# Appendix: Second-order Langmuir uptake in halogen modification steps

In the modification step of atomic layer etching, a halogen molecule $\mathrm{X_2}$ dissociates on the surface and leaves two bound atoms. The problems below derive the coverage as a function of time, the exposure needed for a chosen completeness, and the price of needing two empty sites instead of one. The last problem applies the result to $\mathrm{Br_2}$ on GaAs(100).

**Conventions.** The surface has $N$ equivalent sites per unit area, and each site holds at most one halogen atom. The coverage $\theta$ is the fraction of occupied sites. The flux $F$ counts molecules, not atoms, striking unit area in unit time. The initial sticking probability $S_0$ is the probability that a molecule striking the empty surface dissociates and leaves both atoms bound. The shortfall $\varepsilon=1-\theta$ is the fraction of sites still empty at the end of a dose, with $0<\varepsilon<1$. Bound atoms neither desorb nor leave in etch products during the dose, and they do not move below the surface. The symbol $k$ is a rate constant, and $k_B$ is the Boltzmann constant.

## Problem 1. Flux from pressure

An ideal gas of molecules of mass $m$ has pressure $p$ and temperature $T$. Its velocity distribution at the surface is Maxwellian for molecules moving towards the surface, with the density of the equilibrium gas. Find $F$.

**Solution.** Let $v$ be the velocity component towards the surface. In the equilibrium gas its distribution is

$$f(v)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mv^2}{2k_BT}\right),$$

normalised over all $v$ from $-\infty$ to $\infty$. Molecules with component $v>0$ that lie within a distance $v\,dt$ of the surface reach it during $dt$. With number density $n_g=p/(k_BT)$, the flux is therefore

$$F=n_g\int_0^\infty v f(v)\,dv .$$

The substitution $w=mv^2/(2k_BT)$ gives $v\,dv=(k_BT/m)\,dw$, so that

$$\int_0^\infty v f(v)\,dv=\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}\int_0^\infty e^{-w}dw=\sqrt{\frac{k_BT}{2\pi m}} .$$

Multiplication by $n_g$ yields

$$F=\frac{p}{\sqrt{2\pi m k_BT}} .$$

The temperature here is that of the gas. The surface temperature does not enter the flux under these premises.

## Problem 2. Probability of finding two empty sites

A patch of surface has $M$ sites, of which $n$ are occupied. All arrangements of the $n$ atoms are equally likely. A molecule arrives at a particular pair of sites. Find the probability $P$ that both are empty, and its limit for a large patch at fixed $\theta=n/M$. State two adsorption rules under which the arrangements are equally likely.

**Solution.** There are $\binom{M}{n}$ arrangements in total. If the two chosen sites are empty, the $n$ atoms occupy the other $M-2$ sites, which leaves $\binom{M-2}{n}$ arrangements. Hence

$$P=\frac{\binom{M-2}{n}}{\binom{M}{n}}=\frac{(M-n)(M-n-1)}{M(M-1)} .$$

The first factor describes the first empty site. The second describes another empty site among the remaining $M-1$. Insertion of $n=\theta M$ gives

$$P=\frac{(1-\theta)(1-\theta-1/M)}{1-1/M},\qquad (1-\theta)^2-P=\frac{\theta(1-\theta)}{M-1} .$$

The difference vanishes as $M\to\infty$, so

$$P\to(1-\theta)^2 .$$

The result does not depend on whether the two sites are neighbours, because all arrangements have equal weight.

One rule that gives equal weights is to let each molecule choose its pair with equal probability from all pairs on the patch. This rule treats all sites alike, and the chance of success depends on $n$ but not on the arrangement. Starting from an empty patch, no arrangement of a given $n$ is then favoured.

A second rule lets the molecule land on neighbouring sites, while the bound atoms rearrange completely between arrivals. In this case the atoms must have no mutual interaction that favours some arrangements. Problem 6 shows what happens when the atoms land on neighbouring sites and stay there.

## Problem 3. Rate equation and coverage

Use the large-patch limit of Problem 2, in which the coverage follows its mean rate. Let $S_0$ be independent of coverage apart from the requirement of two empty sites. Find $\theta(t)$ for an initially empty surface under constant flux. Extend the result to an initial coverage $\theta_0$ and a flux that varies in time.

**Solution.** The sticking probability at coverage $\theta$ is the initial value times the probability of two empty sites:

$$S(\theta)=S_0(1-\theta)^2 .$$

Each successful molecule adds two atoms. The number of bound atoms per unit area is $N\theta$, and its balance reads

$$N\frac{d\theta}{dt}=2FS_0(1-\theta)^2 .$$

With

$$k=\frac{2S_0F}{N},$$

this becomes $d\theta/dt=k(1-\theta)^2$. The factor 2 belongs to the atoms delivered per molecule. The exponent 2 belongs to the sites required. The two have separate origins.

Division by $(1-\theta)^2$ turns the left side into a total derivative:

$$\frac{d}{dt}\left(\frac{1}{1-\theta}\right)=\frac{1}{(1-\theta)^2}\frac{d\theta}{dt}=k .$$

For $\theta(0)=0$ and constant $k$, integration gives $1/(1-\theta)=1+kt$, hence

$$\theta(t)=\frac{kt}{1+kt},\qquad 1-\theta(t)=\frac{1}{1+kt} .$$

Half of the sites are filled at $kt=1$. For $kt\gg1$ the empty fraction falls as $1/(kt)$, a power law instead of an exponential.

For a time-dependent flux and initial coverage $\theta_0$, the same integration gives

$$\frac{1}{1-\theta(t)}=\frac{1}{1-\theta_0}+\frac{2S_0}{N}\int_0^tF(t')\,dt' .$$

The flux enters through its time integral. A dose divided into several pulses therefore gives the same final coverage as one pulse with the same total number of incident molecules, provided that the coverage does not change between pulses.

## Problem 4. Exposure for a chosen completeness

Find the time $t_2$ at which the coverage reaches $1-\varepsilon$. Compare it with the time $t_1$ for a first-order law with the same initial rate, $d\theta/dt=k(1-\theta)$. Show that $t_2>t_1$, and find a ratio of times that distinguishes the two laws without knowledge of $k$.

**Solution.** Setting $1-\theta=\varepsilon$ in Problem 3 gives $1+kt_2=1/\varepsilon$, so

$$kt_2=\frac1\varepsilon-1 .$$

The first-order law has the solution $1-\theta=e^{-kt}$, and thus

$$kt_1=\ln\frac1\varepsilon .$$

To compare them, put $y=1/\varepsilon>1$. Then

$$kt_2-kt_1=y-1-\ln y=\int_1^y\left(1-\frac1u\right)du>0,$$

because the integrand is positive for $u>1$. The second-order law needs the longer exposure for every shortfall between 0 and 1.

The two laws also differ in what a further improvement costs. Halving the shortfall from $\varepsilon$ to $\varepsilon/2$ requires the additional exposures

$$k\,\Delta t_2=\frac{2}{\varepsilon}-\frac1\varepsilon=\frac1\varepsilon,\qquad k\,\Delta t_1=\ln 2 .$$

In the first-order law each halving costs the same time. In the second-order law each halving costs twice as much time as the one before.

This difference provides a test of the order. Let $t_{1/2}$ and $t_{3/4}$ be the times at which half and three quarters of the sites are filled. The second-order law gives $kt_{1/2}=1$ and $kt_{3/4}=3$, so $t_{3/4}/t_{1/2}=3$. The first-order law gives $\ln4/\ln2=2$. The unknown $k$ cancels from both ratios.

## Problem 5. Wasted molecules and uneven flux

A dose at constant flux ends with shortfall $\varepsilon$.

(a) Find the sticking probability averaged over all molecules that struck the surface.

(b) A second region of the same surface receives half the flux for the same time. Find its shortfall under the second-order and first-order laws, if the fully exposed region has the same $\varepsilon$ in both cases.

**Solution.** (a) The bound molecules number $N\theta/2$ per unit area, since each supplies two atoms. The incident molecules number $Ft=Nkt/(2S_0)$. Their ratio is

$$\bar S=\frac{N\theta/2}{Ft}=S_0\frac{\theta}{kt}=\frac{S_0}{1+kt}=S_0\,\varepsilon .$$

The sticking probability at the end of the dose is lower, $S_0\varepsilon^2$. The average over the dose is thus the geometric mean of the initial and final values:

$$\bar S=\sqrt{S_0\cdot S_0\varepsilon^2} .$$

On average, one molecule is bound for every $1/(S_0\varepsilon)$ that strike the surface. A tenfold smaller shortfall makes this number ten times larger.

(b) Under the second-order law the fully exposed region has $kt=1/\varepsilon-1$. The other region has half this exposure, so its shortfall is

$$\varepsilon_2'=\frac{1}{1+\tfrac12(1/\varepsilon-1)}=\frac{2\varepsilon}{1+\varepsilon} .$$

Under the first-order law the exponent is halved:

$$\varepsilon_1'=e^{-\frac12\ln(1/\varepsilon)}=\sqrt\varepsilon .$$

With $s=\sqrt\varepsilon$, the inequality $\varepsilon_2'<\varepsilon_1'$ becomes $2s<1+s^2$, or $(1-s)^2>0$. It holds for every $\varepsilon$ between 0 and 1.

At an equal target, the second-order dose is therefore longer but tolerates the halved flux better. Its shortfall grows by a factor below 2, whereas the first-order shortfall grows by $1/\sqrt\varepsilon$. The slow power-law approach to full coverage causes both effects: late exposure gains little coverage, and its loss costs little.

## Problem 6. Why the empty sites must be random

Consider long rows of sites in which a molecule can dissociate on two neighbouring sites of one row. The atoms stay where they land. Each neighbouring pair, if empty, is filled at the rate $r=S_0F/N$. Find the coverage and its limit at long times.

**Solution.** A long row has one neighbouring pair per site, so the initial rate of increase of $\theta$ is $2r=k$, as in Problem 3. What changes is the probability that a pair is empty.

Let $E_n(t)$ be the probability that $n$ given consecutive sites are all empty. An empty run of this kind is destroyed in two ways. A molecule may land on one of its $n-1$ internal pairs. It may also land across either end, which requires the adjacent outside site to be empty too. Hence

$$\frac{dE_n}{dt}=-(n-1)rE_n-2rE_{n+1},\qquad E_n(0)=1 .$$

Try $E_n=e^{-(n-1)rt}\varphi(t)$. The terms with $n-1$ cancel, and the common factor leaves

$$\frac{d\varphi}{dt}=-2r\,e^{-rt}\varphi .$$

This equation is the same for all $n$, so the trial form solves the whole set. With $\varphi(0)=1$,

$$\varphi(t)=\exp\!\left[-2\left(1-e^{-rt}\right)\right] .$$

Since $E_1=\varphi$ is the fraction of empty sites and $r=k/2$,

$$\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt/2}\right)\right] .$$

At long times the coverage tends to $1-e^{-2}$, which is 0.865. The remaining empty sites are isolated: $E_2=e^{-rt}\varphi$ tends to zero, while $E_1$ tends to $e^{-2}$. No further molecule finds a pair.

The departure from randomness is measured by

$$\frac{E_2}{E_1^2}=\exp\!\left[2\left(1-e^{-rt}\right)-rt\right],$$

which equals 1 for a random arrangement. It first rises above 1, because its exponent starts with slope $r$. Atoms that land side by side leave the empty sites bunched together. Later the ratio falls to zero as the remaining pairs are used up.

The early coverage shows the same bunching. To second order in $kt$, the frozen rows give $\theta=kt-\tfrac34(kt)^2$, while the random arrangement gives $\theta=kt-(kt)^2$. The frozen rows fill faster at first and then stop short of completion. The formula $kt_2=1/\varepsilon-1$ therefore rests on random empty sites, and in the frozen rows no exposure reaches a shortfall of $e^{-2}$ or less.

The frozen rows at first fill faster than the random arrangement, but they level off at a coverage of 0.865 and are overtaken, while the first-order law stays above both. The curves show $\theta$ against the exposure $kt$ for an initially empty surface under constant flux, with the same $k$ in all three laws.

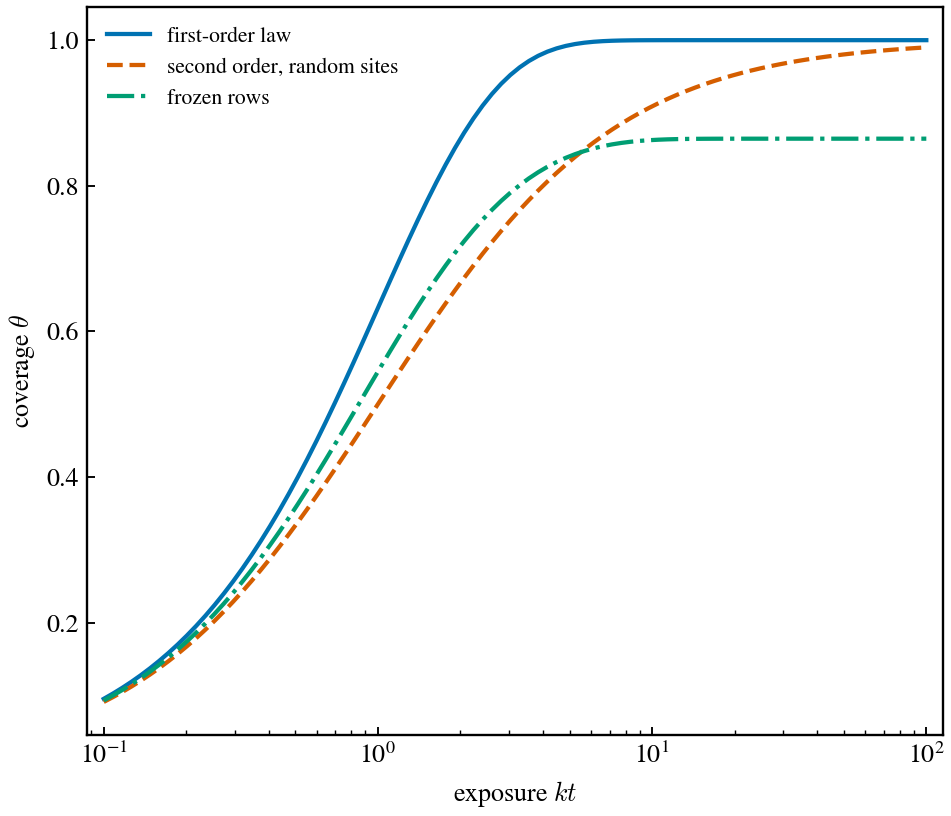

## Problem 7. Bromine on GaAs(100)

A GaAs(100) surface is dosed with $\mathrm{Br_2}$ at a pressure of 0.002 Pa and a gas temperature of 300 K. The molecular mass is 159.8 amu. The model assumes a site density $N$ of 6 × 10¹⁴ cm$^{-2}$ and an initial sticking probability $S_0$ of 0.5. The premises of Problems 1 to 3 hold, including random empty sites.

(a) Find $F$ and $k$.

(b) Find the dose times for shortfalls of 0.1, 0.01 and 0.001, and compare them with the first-order times.

(c) For the shortfall of 0.01, find the number of incident molecules and the mean sticking probability.

(d) Find the coverage if the dose for the same target is mistakenly timed by $\ln(1/\varepsilon)$.

(e) Find the shortfall in a region that receives half the flux during the correctly timed dose.

**Solution.** (a) Problem 1 gives a flux of 2.41 × 10¹⁵ molecules cm$^{-2}$ s$^{-1}$. With the assumed site density and sticking probability,

$$k=\frac{2S_0F}{N}$$

equals 4.01 s$^{-1}$. Half of the sites are filled after $1/k$, or 0.249 s.

(b) The times follow from $t_2=(1/\varepsilon-1)/k$ and $t_1=\ln(1/\varepsilon)/k$:

| Shortfall $\varepsilon$ | $kt_2$ | $t_2$ (s) | $t_1$ (s) | $t_2/t_1$ |
|---|---|---|---|---|
| 0.1 | 9 | 2.24 | 0.574 | 3.91 |
| 0.01 | 99 | 24.7 | 1.15 | 21.5 |
| 0.001 | 999 | 249 | 1.72 | 145 |

The ratio in the last column depends on $\varepsilon$ alone. The times themselves scale as $N/(S_0F)$. Doubling the pressure at fixed gas temperature halves every time in the table, and halving the assumed $S_0$ doubles it.

(c) During $t_2$ the surface receives $Ft_2$, or 5.94 × 10¹⁶ molecules cm$^{-2}$. It binds $N(1-\varepsilon)/2$, or 2.97 × 10¹⁴ molecules cm$^{-2}$. The mean sticking probability is the ratio of these numbers, 0.00500, in agreement with $\bar S=S_0\varepsilon$. One molecule is bound for every 200 that strike.

(d) The mistaken dose has $kt=\ln(1/\varepsilon)$. Its actual coverage follows from the second-order law:

$$\theta=\frac{\ln(1/\varepsilon)}{1+\ln(1/\varepsilon)} .$$

This is 0.822, compared with the target of 0.990. The pressure, the site density and the sticking probability cancel from this result, so adjusting them in both time formulas does not remove the error. It comes from the assumed order of the uptake.

(e) Problem 5 gives a shortfall of $2\varepsilon/(1+\varepsilon)$, or 0.0198. A first-order surface dosed to the same target would have a shortfall of $\sqrt\varepsilon$, or 0.100, in the region with half the flux.

The modelled modification of GaAs(100) is thus self-limiting, since $\theta$ cannot exceed 1, but it approaches its limit slowly. The dose time is set by the last pairs of empty sites: the first half of the coverage takes $kt=1$, whereas the complete dose takes $kt=1/\varepsilon-1$. The numerical times belong to the model with the assumed $N$ and $S_0$.